# Mean linear growth rate under a periodic temperature fluctuation

## Statement

A film grows at the Arrhenius rate $R(T)=A\,e^{-E/kT}$ while its temperature follows $T(t)=T_0+a\cos\omega t$. Here $a$ is the amplitude from mean to peak, $0<a<T_0$, and $k$ is the Boltzmann constant. With

$$\varepsilon=\frac{E}{kT_0},\qquad \alpha=\frac{a}{T_0},$$

the rate averaged over one cycle is

$$\langle R\rangle=R(T_0)\left[1+\frac{\varepsilon(\varepsilon-2)}{4}\,\alpha^2+O(\alpha^4)\right].$$

Let $X=\langle R\rangle/R(T_0)-1$ be the fractional excess. When $X>0$, the relation truncated after $\alpha^2$ has one positive solution,

$$\varepsilon=1+\sqrt{1+\frac{4X}{\alpha^2}} .$$

A steady run and a modulated run at the same mean temperature therefore determine both $E$ and $A$.

**Premises.** Growth is limited by the interface reaction, so the rate does not depend on thickness. The rate follows the momentary temperature. $A$ and $E$ are constants, and the run lasts a whole number of cycles.

## Problem

A lamp controller in a model rapid thermal oxidation of silicon oscillates about 1050 °C. Two runs of equal duration are compared, one at steady temperature and one with the oscillation. The readings below were made for this exercise and are rounded as data are.

| Quantity | Reading | Largest rounding error |
|---|---|---|
| Thickness gained, steady run, $h_s$ | 96.54 nm | 0.005 nm |
| Thickness gained, modulated run, $h_m$ | 96.92 nm | 0.005 nm |
| Amplitude, $a$ | 10.0 K | 0.05 K |

The duration $t_g=$ 2400 s and the mean temperature $T_0=$ 1323.15 K are taken as exact. Find $E$ and $A$, with bounds on their errors.

## Answer

- Activation energy: $E=$ 2.01 eV, with an error bound of 0.034 eV.
- Prefactor: $A=$ 1.8 × 10⁶ nm/s, uncertain by a factor of 1.35 either way.
- Steady rate at $T_0$: $R(T_0)=$ 0.04022 nm/s, with a relative error bound of 5.2 × 10⁻⁵.

The bounds are worst cases to first order in the rounding errors.

## Proof of the mean rate

Write $T=T_0(1+u)$ with $u=\alpha\cos\theta$ and $\theta=\omega t$. Since $1-T_0/T=u/(1+u)$,

$$\frac{R(T)}{R(T_0)}=\exp\!\left(\frac{\varepsilon u}{1+u}\right)
=1+\varepsilon u+\left(\frac{\varepsilon^2}{2}-\varepsilon\right)u^2+\dots$$

The series converges for $|u|<1$, which $a<T_0$ ensures. Odd powers of $\cos\theta$ average to zero over a cycle, and $\langle\cos^2\theta\rangle=1/2$. Hence

$$X=\frac{\alpha^2}{2}\left(\frac{\varepsilon^2}{2}-\varepsilon\right)+O(\alpha^4)
=\frac{\varepsilon(\varepsilon-2)}{4}\alpha^2+O(\alpha^4).$$

The two parts of the coefficient have separate origins. If $1/T$ is linearised, the exponent becomes $x\cos\theta$ with $x=\varepsilon\alpha=Ea/(kT_0^2)$, and the average is the modified Bessel function

$$I_0(x)=1+\frac{x^2}{4}+\dots$$

The curvature of $1/T$ adds $-\varepsilon u^2$ to the exponent. Its average, $-\varepsilon\alpha^2/2$, is also of order $a^2$, so it belongs to the leading excess:

$$X=\frac{x^2}{4}\left(1-\frac{2kT_0}{E}\right)+O(\alpha^4).$$

## Inversion of the data

Both runs last equally long, and the modulated run contains whole cycles. The thickness ratio therefore equals the ratio of mean rates:

$$X=\frac{h_m}{h_s}-1 .$$

The readings give $X=$ 0.00394 and $\alpha=$ 0.007558. Dropping $O(\alpha^4)$ leaves the quadratic equation

$$\varepsilon^2-2\varepsilon-\frac{4X}{\alpha^2}=0 .$$

Its roots are $1\pm\sqrt{1+4X/\alpha^2}$. The lower root is negative for $X>0$ and is excluded by $E>0$. The upper root is $\varepsilon=$ 17.63, and then

$$E=\varepsilon kT_0,\qquad R(T_0)=\frac{h_s}{t_g},\qquad A=\frac{h_s}{t_g}\,e^{\varepsilon}.$$

**Effect of the curvature term.** Inverting $X=x^2/4$ instead would give $\varepsilon_{\rm lin}=2\sqrt X/\alpha$. In terms of this quantity the solution above reads

$$\varepsilon=1+\sqrt{1+\varepsilon_{\rm lin}^2}>1+\varepsilon_{\rm lin}.$$

The linearised inversion thus places $E$ too low by more than $kT_0$. For these data it returns 1.89 eV, a shift of 0.117 eV, which exceeds the error bound on $E$.

The inversion from $h_m$ to $E$ is plotted with and without the curvature term, at fixed $h_s=$ 96.54 nm, $a=$ 10.0 K and $T_0=$ 1323.15 K. Both curves rise with $h_m$, and the linearised one stays below the other by a nearly constant amount. The vertical line marks the reading of $h_m$.

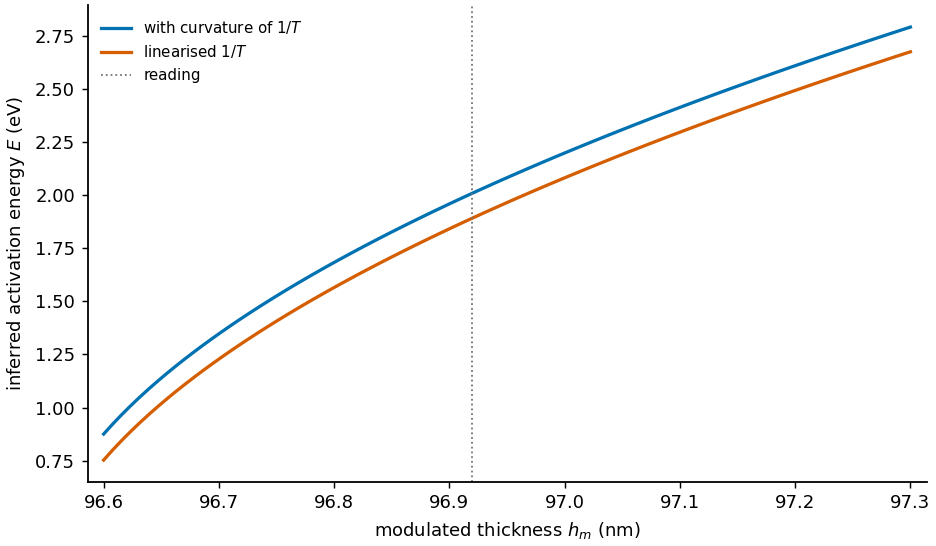

## Propagation of the errors

Differentiating the solution for $\varepsilon$ gives

$$\frac{\partial\varepsilon}{\partial X}=G,\qquad G=\frac{2}{\alpha^2(\varepsilon-1)},\qquad
\frac{\partial\varepsilon}{\partial\alpha}=-\frac{\varepsilon(\varepsilon-2)}{\alpha(\varepsilon-1)} .$$

The second derivative quoted here uses $4X/\alpha^2=\varepsilon(\varepsilon-2)$. The thickness errors enter through

$$dX=\frac{dh_m}{h_s}-\frac{h_m}{h_s^2}\,dh_s .$$

With $T_0$ exact, $d\alpha/\alpha=da/a$. Let $\delta h$ and $\delta a$ be the largest rounding errors. Adding the magnitudes of the three terms gives

$$\delta E=kT_0\left[G\,\frac{\delta h}{h_s}\left(1+\frac{h_m}{h_s}\right)
+\frac{\varepsilon(\varepsilon-2)}{\varepsilon-1}\,\frac{\delta a}{a}\right].$$

| Source | Contribution to $\delta E$ |
|---|---|
| $h_m$ | 12.4 meV |
| $h_s$ | 12.5 meV |
| $a$ | 9.45 meV |

At given $\varepsilon$, $h_s$ and $\delta h$, the contribution of $h_m$ varies as $1/a^2$. Doubling the amplitude divides it by four.

For the prefactor, $\ln A$ contains $h_s$ twice:

$$\frac{\partial\ln A}{\partial h_s}=\frac{1}{h_s}-G\,\frac{h_m}{h_s^2}.$$

Here $Gh_m/h_s>1$, so the two terms partly cancel and the magnitude is the second term less the first. The bound is

$$\delta(\ln A)=\frac{\delta E}{kT_0}-\frac{\delta h}{h_s}.$$

Its value is 0.301, which gives the factor $e^{\delta(\ln A)}$ stated in the answer. The errors of $A$ and $E$ are linked: in $R(T_0)=A\,e^{-\varepsilon}$ the error of $\varepsilon$ cancels, leaving the relative error $\delta h/h_s$.

## Check of the solution

**Rounding interval.** The solution for $\varepsilon$ rises with $h_m$ and falls with $h_s$ and $a$. Its extremes therefore lie at opposite corners of the rounding box. Evaluating the formula there gives $E$ from 1.976 eV to 2.045 eV. Half this width agrees with the first-order $\delta E$ to within one percent.

**Truncation.** Solving

$$\frac{1}{2\pi}\int_0^{2\pi}\exp\!\left(\frac{\varepsilon\alpha\cos\theta}{1+\alpha\cos\theta}\right)d\theta=\frac{h_m}{h_s}$$

numerically, without expansion, changes $E$ by 0.51 meV, which is less than $\delta E$.

**Return to the data.** Inserting the inferred $\varepsilon$ into the same integral and multiplying by $h_s$ predicts a modulated thickness of 96.920 nm. It differs from the reading by less than the rounding error.